# Barrier lowering by delocalisation error in a two-state transfer model

## Problem

One hole is shared between two equivalent sites A and B a distance $R$ apart. Its transfer is governed by a reorganisation energy $\lambda$ and an electronic coupling $H$. An approximate density functional gives each site an energy that is curved, rather than linear, in the fractional charge of that site.

(a) Construct the energy of the error-free model as a function of a nuclear coordinate $q$ and of the fraction $f$ of the hole on B.

(b) Show that the functional adds a term $-Kf(1-f)$, and find $K$.

(c) Show that minimisation over $f$ defines a smooth potential energy curve, and find its stationary points.

(d) Derive the transfer barrier and the condition under which it vanishes.

(e) Find how the barrier and the localisation of the hole vary with $K$.

(f) Decide how far the error can be absorbed into a changed reorganisation energy.

(g) Evaluate the results for a hole hopping between two traps in a model gate oxide.

## Premises

**P1 (two states).** The state of the hole is a combination of two real orthonormal states $|A\rangle$ and $|B\rangle$, in which it sits wholly on A or wholly on B. Their relative sign is chosen so that the coupling matrix element is $-H$ with $H>0$. The distance $R$ is fixed, and $H$ does not depend on the nuclear coordinates.

**P2 (nuclei).** The nuclei are classical, and at each geometry the hole takes the state of lowest energy. A barrier is a difference of potential energies, without zero-point or thermal terms. Each site has one dimensionless coordinate $x$, which carries all of its nuclear relaxation. The energy of a site is $U_0$ when it is neutral and $U_1$ when it holds the hole:

$$U_0(x)=\tfrac12\lambda x^2,\qquad U_1(x)=I+\tfrac12\lambda(x-1)^2 . \tag{1}$$

Here $\lambda>0$, and $I$ is the adiabatic ionisation energy of a site. The *error-free model* takes as its energy the expectation value of the two-state Hamiltonian defined by P1 and P2.

**P3 (site energy in the functional).** The functional reproduces $U_0$, $U_1$ and the coupling energy of the error-free model. For a site that holds a fraction $p$ of the hole it gives

$$U(p,x)=(1-p)\,U_0(x)+p\,U_1(x)-\tfrac12\,C\,p(1-p),\qquad 0\le p\le1 . \tag{2}$$

The constant $C=\partial^2U/\partial p^2$ is the curvature of one site. It includes the electronic polarisation of the surroundings and does not depend on $x$.

**P4 (interaction between the sites).** The exchange–correlation energy of the functional contains no term that connects the two sites. The Hartree energy between them is that of two point charges in a medium of electronic dielectric constant $\varepsilon_r$. Hole fractions $p_A$ and $p_B$ thus interact with the energy $Jp_Ap_B$, where, with $e$ the elementary charge,

$$J=\frac{e^2}{4\pi\varepsilon_0\varepsilon_rR}. \tag{3}$$

**P5 (sign of the error).** The curvature satisfies $C\ge J$.

## Solution

### (a) The error-free energy

In the state $|A\rangle$ site A is charged and site B is neutral; in $|B\rangle$ the roles are exchanged. Measuring energies from $I$, equation (1) gives

$$E_A=\tfrac12\lambda\left[(x_A-1)^2+x_B^2\right],\qquad E_B=\tfrac12\lambda\left[x_A^2+(x_B-1)^2\right].$$

Introduce new coordinates by $x_A=1-q+u$ and $x_B=q+u$. The terms linear in $u$ cancel in both brackets, and

$$E_A=\lambda q^2+\lambda u^2,\qquad E_B=\lambda(1-q)^2+\lambda u^2 .$$

The coordinate $u$ adds the same amount $\lambda u^2$ to both states, and it enters neither $H$ nor $C$ nor $J$. Every stationary point therefore has $u=0$, and we keep this value:

$$E_A=\lambda q^2,\qquad E_B=\lambda(1-q)^2 . \tag{4}$$

State A is relaxed at $q=0$ and state B at $q=1$. The energy released when state B relaxes from the geometry of A to its own is $E_B(0)-E_B(1)=\lambda$, which identifies $\lambda$ as the reorganisation energy of the transfer.

Up to an overall phase, a normalised state with the fraction $f$ of the hole on B is

$$|\psi\rangle=\sqrt{1-f}\,|A\rangle+e^{i\varphi}\sqrt f\,|B\rangle .$$

Its energy is $(1-f)E_A+fE_B-2H\sqrt{f(1-f)}\cos\varphi$. Since $H>0$, the lowest value at given $f$ has $\varphi=0$. With the abbreviation

$$s=\sqrt{f(1-f)},\qquad 0\le s\le\tfrac12 ,$$

the error-free energy is

$$E_0(q,f)=(1-f)\,\lambda q^2+f\,\lambda(1-q)^2-2Hs . \tag{5}$$

Apart from the coupling term, it is linear in $f$ at fixed geometry.

### (b) The delocalisation error

The sites hold the fractions $p_A=1-f$ and $p_B=f$. The product $p(1-p)$ equals $f(1-f)$ on both, so each site contributes $-\tfrac12Cf(1-f)$ through (2). The linear parts of (2) combine into the energies of the two states:

$$U(1-f,x_A)+U(f,x_B)=I+(1-f)E_A+fE_B-Cf(1-f).$$

By P4 the functional adds the Hartree energy $Jf(1-f)$ between the two fractions. This term has no counterpart in (5): it is a repulsion between two parts of one and the same hole. Neither new term depends on $\varphi$, so $\varphi=0$ remains the best phase. Adding the coupling energy and dropping $I$ gives

$$E(q,f)=E_0(q,f)-Kf(1-f),\qquad K=C-\frac{e^2}{4\pi\varepsilon_0\varepsilon_rR}. \tag{6}$$

For two sites in vacuum, and in atomic units, this reads $K=C-1/R$. By P5, $K\ge0$. The error is zero for a hole wholly on one site and reaches its lowest value, $-K/4$, for an equally shared hole.

### (c) The potential energy curve and its stationary points

**Step 1: complete the square.** Expanding the two parabolas gives

$$(1-f)q^2+f(1-q)^2=q^2-2qf+f=(q-f)^2+f(1-f).$$

The elastic energy thus contains a term $\lambda f(1-f)$, of the same form as the error and of opposite sign. Equation (6) becomes

$$E(q,f)=\lambda(q-f)^2+W(f), \tag{7}$$

$$W(f)=\Lambda s^2-2Hs,\qquad \Lambda=\lambda-K . \tag{8}$$

**Step 2: minimise over the charge.** Differentiating $s^2=f(1-f)$ and using $4s^2+(1-2f)^2=1$ gives

$$\frac{ds}{df}=\frac1s\left(\frac12-f\right),\qquad \frac{d^2s}{df^2}=-\frac1s-\frac{(1-2f)^2}{4s^3}=-\frac1{4s^3}.$$

With subscripts $q$ and $f$ for partial derivatives, it follows from (5) and (6) that

$$E_f=\lambda(1-2q)-(1-2f)\left(K+\frac Hs\right), \tag{9}$$

$$E_{ff}=2\left(K+\frac{H}{4s^3}\right),\qquad E_{qf}=-2\lambda . \tag{10}$$

Since $K\ge0$ and $H>0$, we have $E_{ff}>0$ for $0<f<1$. Moreover $E_f\to-\infty$ as $f\to0$, and $E_f\to+\infty$ as $f\to1$. At each $q$ the equation $E_f=0$ therefore has one root $f(q)$, and this root is the minimum. By the implicit function theorem $f(q)$ is smooth, with

$$\frac{df}{dq}=-\frac{E_{qf}}{E_{ff}}=\frac{2\lambda}{E_{ff}}>0 .$$

Its inverse follows from (9):

$$q=\frac12-\frac{1-2f}{2\lambda}\left(K+\frac Hs\right). \tag{11}$$

The potential energy curve of the nuclei is $V(q)=E\big(q,f(q)\big)$. It is symmetric about $q=\tfrac12$, because $E(1-q,1-f)=E(q,f)$. It grows without bound as $|q|\to\infty$, because $f$ and $W$ in (7) are bounded.

**Step 3: differentiate the curve.** The chain rule gives $V'=E_q+E_f\,df/dq$, and $E_f$ is zero on the curve. Hence

$$V'(q)=2\lambda\,[q-f(q)],\qquad V''(q)=2\lambda\,\frac{E_{ff}-2\lambda}{E_{ff}} . \tag{12}$$

A geometry is stationary precisely when $q=f(q)$.

**Step 4: reduce to one variable.** From (7), $E_f=-2\lambda(q-f)+W'(f)$. At a stationary point both $E_f$ and $q-f$ vanish, so $W'(f)=0$. Conversely, let $W'(f)=0$ and choose $q=f$. Then $E_f=0$, so this $f$ is the unique root $f(q)$, and $V'(q)=0$ by (12).

The stationary points of $V$ therefore correspond one to one to those of $W$, and at each of them

$$q=f,\qquad V=W(f). \tag{13}$$

The function $W$ contains $\lambda$ and $K$ through their difference $\Lambda$ alone. **The positions, charges and energies of the stationary points are those of the error-free model with $\lambda$ replaced by $\lambda-K$.**

**Step 5: solve.** The derivative of (8) factorises:

$$W'(f)=(1-2f)\left(\Lambda-\frac Hs\right).$$

The first factor gives the symmetric point, which exists for all values of the parameters:

$$q=f=\tfrac12,\qquad V_{\rm sym}=\frac\Lambda4-H . \tag{14}$$

The second factor vanishes at $s=H/\Lambda$. A solution distinct from (14) needs $0<s<\tfrac12$, that is, $\Lambda>2H$. The quadratic equation $f(1-f)=H^2/\Lambda^2$ then gives two localised points,

$$q_\pm=f_\pm=\frac12\left(1\pm\sqrt{1-\frac{4H^2}{\Lambda^2}}\right), \tag{15}$$

with the common energy

$$V_{\rm loc}=\Lambda\,\frac{H^2}{\Lambda^2}-2H\,\frac H\Lambda=-\frac{H^2}{\Lambda}. \tag{16}$$

### (d) The barrier

At the symmetric point $s=\tfrac12$, so (10) gives $E_{ff}=2(K+2H)$. Inserting this in (12),

$$V''(\tfrac12)=-\frac{2\lambda\,(\Lambda-2H)}{K+2H}. \tag{17}$$

At the localised points $s=H/\Lambda$, so $E_{ff}=2\left[K+\Lambda^3/(4H^2)\right]$. Then $E_{ff}-2\lambda=\Lambda(\Lambda^2-4H^2)/(2H^2)$, and

$$V''(q_\pm)=\frac{2\lambda\,\Lambda\,(\Lambda^2-4H^2)}{\Lambda^3+4KH^2}. \tag{18}$$

**Case $\Lambda>2H$.** Expression (18) is positive and (17) is negative. The curve is a double well, with minima at $q_\pm$ and a maximum at $q=\tfrac12$. Any continuous path from one minimum to the other crosses $q=\tfrac12$, where the energy is at least $V_{\rm sym}$ whatever $f$ and $u$ are. The path along $f(q)$ with $u=0$ rises no higher than $V_{\rm sym}$. The barrier is therefore

$$E^\ddagger=V_{\rm sym}-V_{\rm loc}=\frac\Lambda4-H+\frac{H^2}\Lambda=\frac{\Lambda^2-4H\Lambda+4H^2}{4\Lambda}=\frac{(\Lambda-2H)^2}{4\Lambda}.$$

**Case $\Lambda\le2H$.** This case includes zero and negative $\Lambda$. The symmetric point is the single stationary point. Since $V$ grows without bound in both directions, that point is the global minimum. The hole is equally shared and there is no barrier.

Under P1 to P5 the result is

$$\boxed{\,E^\ddagger(K)=\begin{cases}\dfrac{(\lambda-K-2H)^2}{4(\lambda-K)}, & K<\lambda-2H,\\[2ex] 0, & K\ge\lambda-2H .\end{cases}\,} \tag{19}$$

The first line must not be continued into the range $0<\Lambda<2H$. It is positive there, but it refers to $s=H/\Lambda>\tfrac12$, which no real $f$ can produce.

### (e) Dependence on the error

Let $\lambda>2H$, so that the error-free model has a barrier, and define the threshold

$$K_c=\lambda-2H .$$

As a measure of localisation take the difference between the hole fractions of the two sites at a minimum. For $K<K_c$, equation (15) gives

$$m=f_+-f_-=\sqrt{1-\frac{4H^2}{\Lambda^2}} . \tag{20}$$

It decreases as $K$ grows, and it reaches zero at $K_c$.

**Slope.** Differentiating $E^\ddagger=\Lambda/4-H+H^2/\Lambda$ with $d\Lambda/dK=-1$ gives

$$\frac{dE^\ddagger}{dK}=-\frac14+\frac{H^2}{\Lambda^2}=-\frac{m^2}{4}. \tag{21}$$

The barrier falls monotonically up to the threshold. The two terms are the values of $-f(1-f)$ at the top and of $+f(1-f)$ at a minimum: the error lowers both points, and it lowers the top more.

**Total lowering.** Subtracting the barriers at $K$ and at zero, and using $1/\Lambda-1/\lambda=K/(\lambda\Lambda)$,

$$E^\ddagger(0)-E^\ddagger(K)=\frac K4-\frac{KH^2}{\lambda\Lambda}. \tag{22}$$

For $0<K<K_c$ we have $\lambda\Lambda>4H^2$, so the lowering lies between zero and $K/4$.

**Approach to the threshold.** Put $\delta=K_c-K>0$, so that $\Lambda=2H+\delta$. Then

$$E^\ddagger=\frac{\delta^2}{4(2H+\delta)},\qquad m=\frac{\sqrt{\delta(4H+\delta)}}{2H+\delta}.$$

As $\delta/H\to0$, these behave as $\delta^2/(8H)$ and $\sqrt{\delta/H}$. The barrier goes to zero with zero slope, and the two minima merge continuously into the symmetric point.

**Separated sites.** Let $R\to\infty$ with $H\to0$, at fixed $\lambda$ and $C$. Then $K\to C$, and $W$ tends to $(\lambda-C)f(1-f)$. For $C<\lambda$ the hole localises, with a barrier $(\lambda-C)/4$ in place of $\lambda/4$. For $C>\lambda$ the functional puts half of the hole on each of two uncoupled sites, at an energy $(C-\lambda)/4$ below that of the relaxed localised hole.

### (f) The reach of the replacement

Take $0<K<K_c$. Let $V_\Lambda(q)$ be the curve of an error-free model whose reorganisation energy is $\Lambda$. It is the lower eigenvalue of the matrix with diagonal elements $\Lambda q^2$ and $\Lambda(1-q)^2$ and off-diagonal element $-H$:

$$V_\Lambda(q)=\Lambda\left[\left(q-\tfrac12\right)^2+\tfrac14\right]-\sqrt{\Lambda^2\left(q-\tfrac12\right)^2+H^2}. \tag{23}$$

By the variational principle and Step 1, it is also the minimum over $f$ of $\Lambda(q-f)^2+W(f)$. Splitting $\lambda=\Lambda+K$ in (7) therefore gives

$$V(q)=\Lambda[q-f(q)]^2+W\big(f(q)\big)+K[q-f(q)]^2\ \ge\ V_\Lambda(q)+K[q-f(q)]^2 .$$

The two curves touch at the three stationary points, by Step 4. Everywhere else $q\ne f(q)$, and $V$ lies strictly above $V_\Lambda$. The replacement of $\lambda$ by $\lambda-K$ thus holds at the stationary points and not between them.

The curvatures differ even at the top of the barrier. Differentiating (23) twice gives

$$V_\Lambda''(\tfrac12)=2\Lambda-\frac{\Lambda^2}{H}=-\frac{\Lambda(\Lambda-2H)}{H}. \tag{24}$$

The ratio of (17) to (24) is $2\lambda H/[\Lambda(K+2H)]$. Its denominator exceeds its numerator by $K(\Lambda-2H)>0$, so the functional gives a flatter top than the error-free model with the same barrier and coupling.

The replacement does carry over to the splitting of the one-particle levels at the minima. In terms of the amplitudes $c_A=\sqrt{1-f}$ and $c_B=\sqrt f$, the error is $-Kc_A^2c_B^2$. Varying the energy under the constraint $c_A^2+c_B^2=1$, with a Lagrange multiplier $\mu$, gives the self-consistent equation

$$\begin{pmatrix}E_A-Kf&-H\\-H&E_B-K(1-f)\end{pmatrix}\begin{pmatrix}c_A\\c_B\end{pmatrix}=\mu\begin{pmatrix}c_A\\c_B\end{pmatrix}.$$

The diagonal elements differ by $\lambda(1-2q)-K(1-2f)$, which equals $\Lambda(1-2f)$ when $q=f$. At a minimum $(1-2f)^2=m^2$, so by (20) the two eigenvalues are separated by

$$G=\sqrt{(\Lambda m)^2+4H^2}=\lambda-K . \tag{25}$$

The error that lowers the barrier also narrows this gap, from $\lambda$ to $\lambda-K$.

### (g) Numerical illustration: two hole traps in a model gate oxide

All parameters are assumed, and the results are those of the model. Take two equivalent traps with $\lambda$ = 1.2 eV and $H$ = 0.1 eV, at a distance $R$ = 0.5 nm, in an oxide with $\varepsilon_r$ = 4. Compare three model functionals with assumed curvatures $C$ of 1.0, 1.4 and 1.8 eV.

Equation (3) gives $J$ = 0.720 eV, so all three satisfy P5. The threshold is $K_c$ = 1 eV. The barrier therefore vanishes for curvatures at or above $J+K_c$ = 1.72 eV.

Equations (6), (15) and (19) give the following values. The fifth column is the smaller of the two hole fractions at a minimum.

| Description | $C$ (eV) | $K$ (eV) | $\Lambda$ (eV) | Smaller fraction | $E^\ddagger$ (eV) |
|---|---|---|---|---|---|
| Error-free | – | 0 | 1.2 | 0.00699 | 0.208 |
| Functional 1 | 1.0 | 0.280 | 0.920 | 0.0120 | 0.141 |
| Functional 2 | 1.4 | 0.680 | 0.520 | 0.0385 | 0.0492 |
| Functional 3 | 1.8 | 1.08 | 0.120 | 1/2 | 0 |

For functional 2, equations (14) and (16) give $V_{\rm sym}$ = 0.0300 eV and $V_{\rm loc}$ = −0.0192 eV. Their difference is the tabulated barrier, 24 % of the error-free one. As a check, minimising the energy (6) numerically along the curve (11), without imposing $q=f$, gives a minimum at $f$ = 0.0385 that lies 0.0492 eV below the top.

In (22), the term $K/4$ is 0.170 eV and the term $KH^2/(\lambda\Lambda)$ is 0.0109 eV, so the barrier is lowered by 0.159 eV. At $T$ = 300 K this multiplies the Boltzmann factor $\exp(-E^\ddagger/k_BT)$ by 470. The gap (25) shrinks from 1.2 eV to 0.520 eV. The curvature (17) at the top is −0.873 eV, against −1.66 eV from (24).

Functional 3 has $K>K_c$. A localised point would need $s=H/\Lambda$ = 0.833, which exceeds $\tfrac12$. This functional replaces the two wells of the error-free model, and the barrier of 0.208 eV between them, by a single minimum at −0.0700 eV with half of the hole on each trap.

The top of the barrier sinks much further than the two wells as $K$ grows, and beyond $K_c$ only one minimum, at $q=\tfrac12$, is left. The figure shows $V(q)$, found by minimising (6) over $f$ at each $q$, for the error-free model and for functionals 1 to 3, which have $K$ = 0.280, 0.680 and 1.08 eV. All four curves have $\lambda$ = 1.2 eV and $H$ = 0.1 eV.

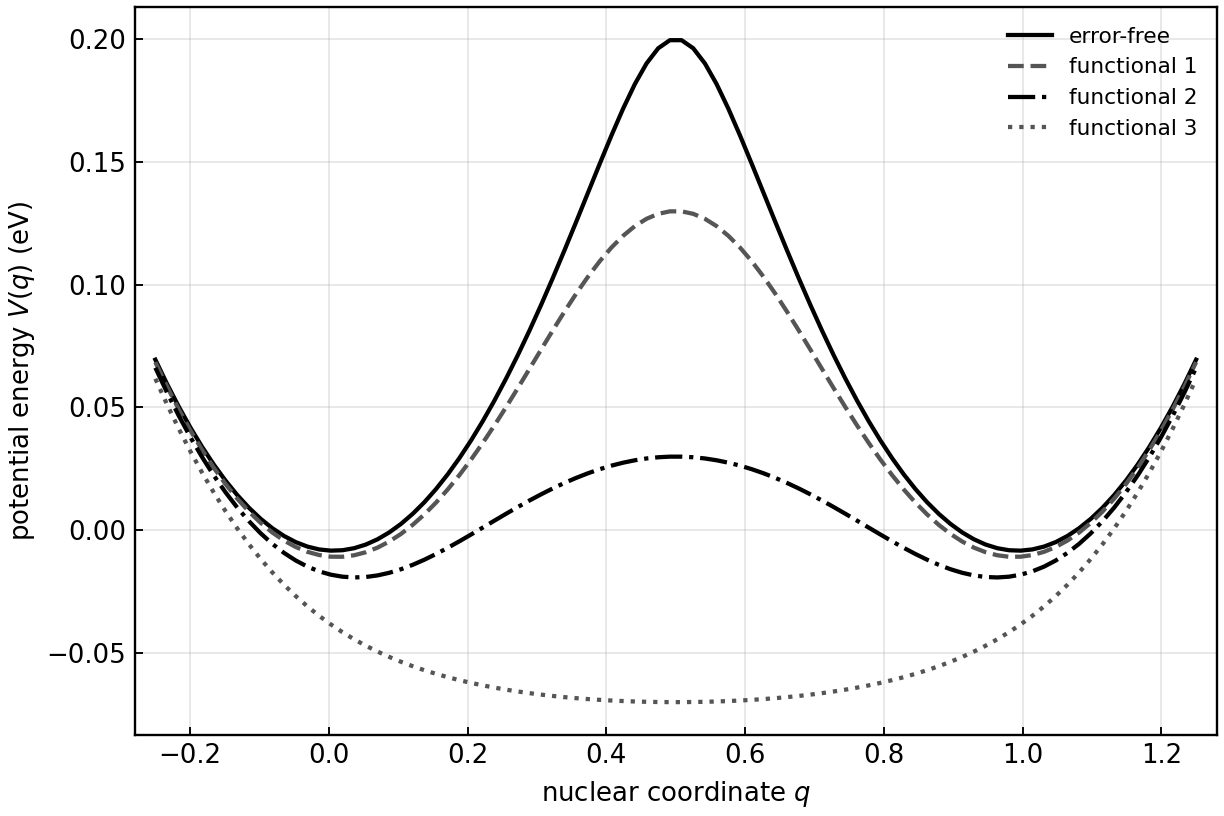

